# Kondo volume collapse and the electronic Grüneisen parameter

## 1. Premises and conventions

Consider a crystal with one magnetic $f$ ion in each cell of volume $v$. The crystal is under a hydrostatic pressure $P$, counted positive in compression. The volume is its sole structural variable, so all states compared below have the same symmetry. Extensive quantities are given per cell. In terms of the Helmholtz free energy $\mathcal F(T,v)$, the pressure and the isothermal bulk modulus are

$$P=-\left(\frac{\partial\mathcal F}{\partial v}\right)_T,\qquad B=-v\left(\frac{\partial P}{\partial v}\right)_T=v\left(\frac{\partial^2\mathcal F}{\partial v^2}\right)_T. \tag{1}$$

We measure volume by the logarithmic strain $x=\ln(v/v_0)$ from a reference volume $v_0$, so that $v\,\partial/\partial v=\partial/\partial x$. Four premises define the model.

**Additivity.** The free energy is the sum of a background energy and the Kondo free energy of one ion,

$$\mathcal F(T,v)=E_0(v)+F\big(T,T_K(v)\big). \tag{2}$$

Every volume dependence that does not enter through the Kondo temperature $T_K$ is counted in $E_0$. The model contains no magnetic interaction between the ions and no thermal lattice vibrations. When two phases coexist their free energies add, with no interface or coherency strain energy.

**Background.** The background has a constant bulk modulus $B_0>0$ and is in equilibrium at $v_0$:

$$E_0=B_0\left[v\ln\frac{v}{v_0}-v+v_0\right],\qquad P_0=-\frac{dE_0}{dv}=-B_0x. \tag{3}$$

**Kondo scale.** The moment is coupled by an antiferromagnetic exchange $J>0$ to a conduction band with density of states $\rho$ and cutoff energy $k_BD$. Thus $D$ is a temperature. Both $\rho$ and $D$ are independent of volume, and degeneracy factors are absorbed in $J$. We adopt the exponential Kondo law as the definition of $T_K$ at every volume, and let the coupling follow a power law:

$$T_K=D\exp\left(-\frac{1}{J\rho}\right),\qquad J\rho=(J\rho)_0\left(\frac{v}{v_0}\right)^{-q}. \tag{4}$$

The exponent $q$ is a nonzero constant of either sign.

**One-parameter scaling.** The Kondo free energy contains no energy scale besides $k_BT$ and $k_BT_K$. It therefore has the form

$$F=-k_BT_K\,\varphi(t),\qquad t=\frac{T}{T_K}, \tag{5}$$

with a smooth dimensionless function $\varphi$. The entropy $S=-\partial F/\partial T$, the internal energy $U=F+TS$ and the heat capacity at constant volume $C=\partial U/\partial T$ follow by differentiation:

$$S=k_B\varphi',\qquad U=-k_BT_K\,(\varphi-t\varphi'),\qquad C=k_B\,t\varphi''. \tag{6}$$

We require $\varphi(0)=c>0$ and $\varphi'(0)=0$, which describes a singlet ground state with energy $-ck_BT_K$ and no entropy. We require $\varphi''>0$, so that $C>0$ for $T>0$. For $t\to\infty$ we require $\varphi'\to\ln N$ and $\varphi-t\varphi'\to0$, which describes a free moment of degeneracy $N$ whose energy is taken as zero. Since $U$ increases with $T$, these conditions imply

$$-ck_BT_K\le U<0. \tag{7}$$

### The sign of the exponent

For an Anderson ion with infinite on-site repulsion, hybridization amplitude $W$ and charge excitation energy $\Delta$, the Schrieffer–Wolff transformation gives $J\propto W^2/\Delta$ to second order in $W$. Let $W^2\propto v^{-a}$ with $a>0$, and let $\Delta\propto v^{b}$. Then $J\rho\propto v^{-(a+b)}$, so

$$q=a+b.$$

Suppose that compression favours the configuration with fewer $f$ electrons. For an electron-type ion, $\Delta$ is the cost of the process $f^1\to f^0$. Compression lowers this cost, so $b>0$ and $q>0$. For a hole-type ion, $\Delta$ is the cost of $f^{13}\to f^{14}$. Compression raises this cost, so $b<0$, and the two contributions to $q$ compete. A hole-type ion with $|b|>a$ has $q<0$.

## 2. Volume dependence of the Kondo scale

Introduce the inverse coupling $u=1/(J\rho)$. By Eq. (4),

$$u=u_0e^{qx}=\ln\frac{D}{T_K},\qquad \frac{du}{dx}=qu, \tag{8}$$

where $u_0=1/(J\rho)_0$. Since $\ln T_K=\ln D-u$ and $D$ is constant, the logarithmic volume derivative of the Kondo temperature is

$$\boxed{\;\Omega\equiv-\frac{d\ln T_K}{d\ln v}=qu=q\ln\frac{D}{T_K}\;} \tag{9}$$

Because $u>0$, the sign of $\Omega$ is that of $q$. The exponential in Eq. (4) multiplies the exponent of the coupling by $\ln(D/T_K)$, so $|\Omega|>|q|$ whenever $J\rho<1$.

The parameter $\Omega$ itself depends on volume. Equations (8) and (9) give the three rules on which the following derivatives rest:

$$\frac{dT_K}{dx}=-\Omega T_K,\qquad \frac{d\Omega}{dx}=q\Omega,\qquad \frac{d}{dx}\frac1v=-\frac1v. \tag{10}$$

Since $u$ is a monotonic function of $v$, it can also serve as the independent variable. With the abbreviation $p=1-1/q$, inversion of Eq. (8) gives

$$v=v_0\left(\frac{u}{u_0}\right)^{1/q},\qquad \frac1v=\frac{1}{v_0}\left(\frac{u}{u_0}\right)^{p-1}. \tag{11}$$

## 3. Kondo pressure and the Grüneisen parameter

Differentiate $F$ and $U$ with respect to $T_K$ at fixed $T$, using $T_K\,\partial t/\partial T_K=-t$. Equation (5) gives $T_K\,\partial F/\partial T_K=-k_BT_K(\varphi-t\varphi')$, which is $U$. In Eq. (6) the derivative of $\varphi-t\varphi'$ with respect to $t$ is $-t\varphi''$, so $T_K\,\partial U/\partial T_K=U-k_BT_Kt^2\varphi''$, and the last term is $TC$. Hence

$$T_K\frac{\partial F}{\partial T_K}=U,\qquad T_K\frac{\partial U}{\partial T_K}=U-TC. \tag{12}$$

The first identity and the first rule of Eq. (10) give $\partial F/\partial x=-\Omega U$. The equation of state is therefore

$$P=-B_0x+P_K,\qquad P_K=\frac{\Omega U}{v}. \tag{13}$$

By Eq. (7), the Kondo pressure $P_K$ has the sign opposite to $\Omega$. For $\Omega>0$ it is negative and contracts the lattice, and for $\Omega<0$ it is positive and expands the lattice. In both cases the volume moves in the direction that raises $T_K$ and deepens the binding of the singlet.

The thermodynamic Grüneisen parameter of the electrons is defined as the pressure gained per unit of added energy density at fixed volume:

$$\Gamma_e=\frac{v}{C}\left(\frac{\partial P}{\partial T}\right)_v .$$

In Eq. (13) the temperature enters through $U$ alone, and $\partial U/\partial T=C$. Together with the Maxwell relation $(\partial S/\partial v)_T=(\partial P/\partial T)_v$, this gives

$$\left(\frac{\partial P}{\partial T}\right)_v=\left(\frac{\partial S}{\partial v}\right)_T=\frac{\Omega C}{v},\qquad\text{so that}\qquad \Gamma_e=\Omega. \tag{14}$$

The electronic Grüneisen parameter thus equals the logarithmic derivative in Eq. (9). At fixed volume it is independent of temperature and of the shape of $\varphi$.

Two response coefficients follow. At constant pressure, $dP=(\partial P/\partial T)_v\,dT-B\,dx=0$ determines the volume expansion coefficient $\beta=(\partial x/\partial T)_P$. At constant temperature, $dx=-dP/B$ determines the pressure shift of $T_K$. The results are

$$\beta=\frac{\Omega C}{vB},\qquad \left(\frac{\partial\ln T_K}{\partial P}\right)_T=\frac{\Omega}{B}. \tag{15}$$

In a state with $B>0$, a negative $\Omega$ therefore means that the lattice expands on cooling and that pressure lowers the Kondo temperature.

## 4. The bulk modulus

By Eq. (1), $B=-\partial P/\partial x$ at fixed $T$. The background contributes $B_0$. The Kondo pressure is a product of the three factors $\Omega$, $U$ and $1/v$. The derivatives of the first and third are given in Eq. (10), and Eq. (12) gives $\partial U/\partial x=-\Omega(U-TC)$. The product rule yields

$$\frac{\partial P_K}{\partial x}=\frac1v\left[q\Omega U-\Omega^2(U-TC)-\Omega U\right].$$

Collecting the terms proportional to $U$, we obtain

$$B(T,v)=B_0+\frac{\Lambda U-\Omega^2TC}{v},\qquad \Lambda\equiv\Omega^2+(1-q)\Omega. \tag{16}$$

At $T=0$ we have $U=-ck_BT_K$ and $TC=0$, so

$$\boxed{\;B(0,v)=B_0-\frac{c\,k_BT_K}{v}\left[\Omega^2+(1-q)\Omega\right]\;} \tag{17}$$

Each term in the bracket has its own origin. The term $\Omega^2$ comes from the change of $T_K$ with volume, the term $\Omega$ from the factor $1/v$ in the pressure, and the term $-q\Omega$ from the change of $\Omega$ with volume. Substituting $\Omega=qu$ gives

$$\Lambda=q^2u\,(u-p). \tag{18}$$

The Kondo energy therefore softens the ground state whenever $u>p$, for either sign of $q$. Reversing the sign of $\Omega$ reverses the Kondo pressure and the thermal expansion, but for $u>p$ the Kondo contribution to the modulus remains negative.

At low temperature, expand $\varphi=c+\tfrac12\eta t^2+\dots$ with $\eta=\varphi''(0)$. To order $T^2$, Eq. (6) gives $U=-ck_BT_K+\tfrac12\gamma T^2$ and $TC=\gamma T^2$, where the Sommerfeld coefficient is $\gamma=\eta k_B/T_K$. It follows that $d\ln\gamma/d\ln v=\Omega$. Inserting $U$ and $TC$ in Eq. (16), and using $\tfrac12\Lambda-\Omega^2=-\tfrac12\Omega(\Omega-1+q)$, we find to the same order

$$B(T,v)=B(0,v)-\frac{\gamma T^2}{2v}\,\Omega\,(\Omega-1+q). \tag{19}$$

Since $\Omega(\Omega-1+q)=q^2u(u+p)$, heating from $T=0$ at fixed volume softens the lattice further when $p>0$.

## 5. From a negative modulus to a first-order transition

From here on we take $p>0$, which means $q<0$ or $q>1$.

Let a homogeneous state of volume $v$ divide into two equal numbers of cells with volumes $v+\delta v$ and $v-\delta v$. The total volume is unchanged. The first-order terms cancel, and to second order the mean free energy per cell changes by

$$\tfrac12\left[\mathcal F(v+\delta v)+\mathcal F(v-\delta v)\right]-\mathcal F(v)=\frac{B}{2v}\,(\delta v)^2. \tag{20}$$

If $B<0$, the division lowers the free energy and the homogeneous state is unstable. The volumes at which $B=0$ are the spinodals.

To find the states that replace the unstable one, consider the whole isotherm. Equations (7), (11) and (13) show that $|P_K|\le|\Omega|ck_BT_K/v$, and that this bound is proportional to $u^pe^{-u}$. For $p>0$ that function is bounded on $0<u<\infty$. The background pressure then dominates at both ends, and $P$ runs from $+\infty$ at $v\to0$ to $-\infty$ at $v\to\infty$.

Suppose that the isotherm has one interval in which $B<0$. As $v$ increases, $P$ falls to a local minimum $P_{\min}$, rises through the unstable interval to a local maximum $P_{\max}$, and falls again. Any pressure $\bar P$ between these extremes is reached at three volumes. The outer two, $v_1<v_2$, have $B>0$. Their Gibbs free energies $G=\mathcal F+\bar Pv$ differ by

$$G_2-G_1=-\int_{v_1}^{v_2}\left[P(v)-\bar P\right]dv. \tag{21}$$

At $\bar P=P_{\min}$ the integrand is positive between the limits, so $G_2<G_1$. At $\bar P=P_{\max}$ it is negative, so $G_2>G_1$. In between, the difference increases monotonically, because the integrand vanishes at both limits and hence $d(G_2-G_1)/d\bar P=v_2-v_1>0$. There is consequently a single pressure $P_t$ at which

$$\int_{v_1}^{v_2}\left[P(v)-P_t\right]dv=0. \tag{22}$$

This is Maxwell's equal-area rule. When the pressure rises through $P_t$, the equilibrium volume drops from $v_2$ to $v_1$ with no change of symmetry. This isostructural first-order transition is the Kondo volume collapse of Allen and Martin. An interval with $B<0$ signals the transition, but the equilibrium crystal jumps across that interval: both coexisting phases have a positive modulus.

Along the coexistence line $dG_1=dG_2$, with $dG=-S\,dT+v\,dP$ in each phase. The entropy difference is the volume integral of Eq. (14), so the Clausius–Clapeyron equation takes the form

$$\frac{dP_t}{dT}=\frac{S_2-S_1}{v_2-v_1}=\frac{1}{v_2-v_1}\int_{v_1}^{v_2}\frac{\Omega C}{v}\,dv. \tag{23}$$

For $T>0$ the slope has the sign of $\Omega$. Since $(\partial G/\partial T)_P=-S$, cooling through the line at fixed pressure selects the phase of lower entropy. The entropy increases with $T/T_K$, so this is the phase with the higher Kondo temperature. For $\Omega>0$ it is the dense phase, and the crystal contracts at the transition. For $\Omega<0$ it is the dilute phase: the crystal expands on cooling through the transition, and pressure lowers the transition temperature.

## 6. The condition for collapse at zero temperature

Write Eq. (17) as $B=B_0-B_K$. Equations (11) and (18) express the softening as a function of $u$:

$$B_K(u)=\frac{c\,k_BD\,q^2}{v_0\,u_0^{\,p-1}}\;u^p\,(u-p)\,e^{-u}. \tag{24}$$

It is negative for $u<p$, vanishes at $u=p$, is positive for $u>p$, and tends to zero as $u\to\infty$. Its stationary points follow from

$$\frac{d}{du}\left[u^p(u-p)e^{-u}\right]=u^{p-1}e^{-u}\left[u-(u-p)^2\right].$$

In the range $u>p$ the right side vanishes where $u-p=\sqrt u$. This is a quadratic equation for $\sqrt u$ with a single positive root, which gives

$$u_c=\left(\tfrac12+\sqrt{p+\tfrac14}\right)^2. \tag{25}$$

The softening thus has a single maximum, at the volume $v_c=v_0(u_c/u_0)^{1/q}$. With $u_c-p=\sqrt{u_c}$, its height is

$$B_c=\frac{c\,k_BD}{v_c}\,q^2\,u_c^{3/2}\,e^{-u_c}. \tag{26}$$

If $B_0>B_c$, the modulus is positive at every volume and the zero-temperature isotherm has no transition. If $B_0<B_c$, the equation $B_K=B_0$ has two roots, one on each side of $u_c$. There is then one unstable interval, and the construction of Section 5 yields a collapse between two volumes that bracket $v_c$. At $B_0=B_c$ the two spinodals merge in a critical point, where $B$ and $\partial B/\partial v$ vanish together.

## 7. The modulus in terms of the Kondo strain

At high temperature $U\to0$, and the zero-pressure volume tends to $v_0$. Let an asterisk mark a state with $P=0$ and $T=0$. Its strain $x_*$ is the total strain produced by forming the singlet. By Eq. (13) it satisfies

$$B_0x_*=-\Omega_*\,\frac{c\,k_BT_K^*}{v_*}. \tag{27}$$

The right side contains the same energy density as Eq. (17). Eliminating it gives

$$\frac{B_*}{B_0}=1+x_*(\Omega_*+1-q)=1-|x_*\Omega_*|\left(1-\frac{p}{u_*}\right), \tag{28}$$

where the second form uses $\Omega+1-q=\Omega(1-p/u)$ and the opposite signs of $x_*$ and $\Omega_*$. Since $1-p/u_*<1$, a necessary condition for this state to reach or pass a spinodal is

$$|\Omega_*|>\frac{1}{|x_*|}. \tag{29}$$

This condition involves neither $B_0$ nor $c$ nor the cell volume. The smaller the Kondo strain, the larger the Grüneisen parameter that an instability of this state requires.

## 8. A stability bound at all temperatures

To follow the crossover from the free moment to the singlet, we need a definite scaling function. We assume

$$\varphi(t)=\sqrt{c^2+\sigma^2t^2},\qquad \sigma=\ln N. \tag{30}$$

It has $\varphi(0)=c$, $\varphi'(0)=0$, $\varphi''=c^2\sigma^2/\varphi^3>0$ and $\varphi-t\varphi'=c^2/\varphi$, and its slope tends to $\sigma$. It therefore meets all the requirements of Section 1. Define $y=c/\varphi$, which falls from 1 at $T=0$ towards 0 at high temperature. Equation (6) becomes

$$U=-ck_BT_K\,y,\qquad TC=ck_BT_K\,y\,(1-y^2), \tag{31}$$

and Eqs. (13) and (16) become

$$P=-B_0x-\frac{ck_BT_K}{v}\,\Omega y,\qquad B=B_0-\frac{ck_BT_K}{v}\,y\left[\Lambda+\Omega^2(1-y^2)\right]. \tag{32}$$

The softening can be bounded in three steps. First, Eq. (18) gives $\Lambda<\Omega^2$ for $p>0$, so $B_0-B$ is less than $(ck_BT_K/v)\,\Omega^2\,y(2-y^2)$. Second, $y(2-y^2)$ is largest at $y^2=2/3$, where it equals $4\sqrt6/9$. Third, by Eq. (11), $\Omega^2T_K/v$ is proportional to $u^{1+p}e^{-u}$, which is largest at $u=1+p$. Hence, at every temperature and volume,

$$B>B_0-B_m,\qquad B_m=\frac{4\sqrt6}{9}\,\frac{c\,k_BD}{v_m}\,q^2(1+p)^2e^{-(1+p)}, \tag{33}$$

with $v_m=v_0[(1+p)/u_0]^{1/q}$. If $B_0>B_m$, every isotherm is monotonic. The volume is then a single-valued, smooth function of $T$ and $P$, and the model has no collapse anywhere in its phase diagram.

## 9. Numerical illustration: a hole-type lattice that expands on cooling

Consider a model hole-type lattice with one ytterbium ion per formula unit, as in the formula YbInCu$_4$. We prescribe that its volume at zero pressure grows by 0.5 percent between high temperature and $T=0$, and ask whether an expansion of this size involves a collapse instability.

The assumed parameters are a volume per ion $v_0$ = 90 Å$^3$, a background modulus $B_0$ = 100 GPa, a cutoff $D$ = 10000 K, a ground-state Kondo temperature $T_K^*$ = 100 K, an energy coefficient $c$ = 1, and a degeneracy $N$ = 8, that of a $j=7/2$ multiplet. All results below belong to this model and are not properties of the compound.

**Grüneisen parameter.** The prescribed expansion is a strain $x_*$ = 0.00499. The Kondo energy density is $ck_BT_K^*/v_*$ = 15.3 MPa, and the Kondo pressure that holds the lattice open is $B_0x_*$ = 0.499 GPa. By Eq. (27), $\Omega_*$ is minus the ratio of this pressure to the energy density:

$\Omega_*$ = −32.7.

The expansion thus requires a negative Grüneisen parameter. With $u_*=\ln(D/T_K^*)$ = 4.61, Eq. (9) fixes the exponent at $q$ = −7.10, so that $p$ = 1.14. At the reference volume, Eq. (8) gives $u_0$ = 4.77 and $T_K$ = 84.7 K. The expansion raises the Kondo temperature by a factor of 1.18.

**Softening.** The two terms in the bracket of Eq. (17) are $\Omega_*^2$ = 1068 and $(1-q)\Omega_*$ = -265. Multiplied by the energy density, their sum gives a softening of 12.3 GPa and leaves

$B_*$ = 87.7 GPa.

Equation (28) gives the same result, $B_*/B_0$ = 0.877. By Eq. (15), pressure shifts the ground-state Kondo temperature at the rate $dT_K/dP$ = −37.2 K/GPa.

**Cooling at zero pressure.** Solving the first of Eqs. (32) with $P=0$ gives the volume at each temperature. The modulus follows from the second, and the expansion coefficient from Eqs. (15) and (31).

| $T$ (K) | $v/v_0-1$ (percent) | $T_K$ (K) | $\Omega$ | $\beta$ (1/K) | $B$ (GPa) |
|---|---|---|---|---|---|
| 300 | 0.0614 | 86.5 | −33.7 | −2.08 × 10⁻⁶ | 96.4 |
| 100 | 0.183 | 90.1 | −33.4 | −1.71 × 10⁻⁵ | 90.2 |
| 50 | 0.321 | 94.3 | −33.1 | −4.08 × 10⁻⁵ | 86.2 |
| 25 | 0.434 | 97.9 | −32.8 | −4.43 × 10⁻⁵ | 86.1 |
| 0 | 0.5 | 100 | −32.7 | 0 | 87.7 |

The expansion coefficient is negative at every nonzero temperature. The modulus at 25 K lies below both its ground-state value and its value at 300 K, so the lattice is softest at an intermediate temperature.

**Stability.** By Eq. (29), a ground state with the prescribed strain would need $|\Omega_*|$ above 200 to reach a spinodal, which is 6.14 times the value found. At other volumes the zero-temperature softening peaks at $u_c$ = 2.82, where $v_c/v_0$ = 1.08 and Eq. (26) gives $B_c$ = 20.2 GPa. With the function $T_K(v)$ and the coefficient $c$ held fixed, a collapse at $T=0$ would require a background softer than the assumed one by a factor of more than 4.94.

Finally, Eq. (33) gives $B_m$ = 40.5 GPa, which is less than $B_0$. The modulus therefore exceeds 59.5 GPa at every temperature and volume. In this model the Kondo pressure, with its negative Grüneisen parameter, produces the whole expansion of 0.5 percent as a continuous crossover, with no first-order transition.

The volume is varied in the figure, which shows the softening $B_0-B$ from Eq. (32) at $T=0$, 100 K and 300 K, with $q$ = −7.10 and the other parameters held at the values above. The zero-temperature curve peaks at $B_c$ = 20.2 GPa at the volume $v_c$, well beyond the zero-pressure volume $v_*$. The two warmer isotherms peak higher but stay below the bound $B_m$ = 40.5 GPa, far from the value $B_0$ = 100 GPa at which the modulus would vanish.

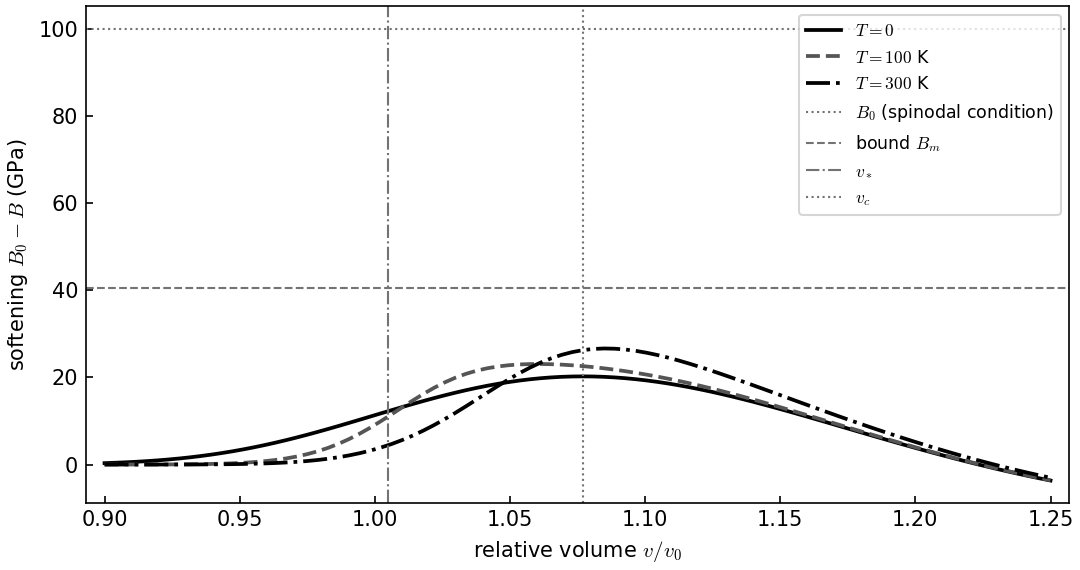

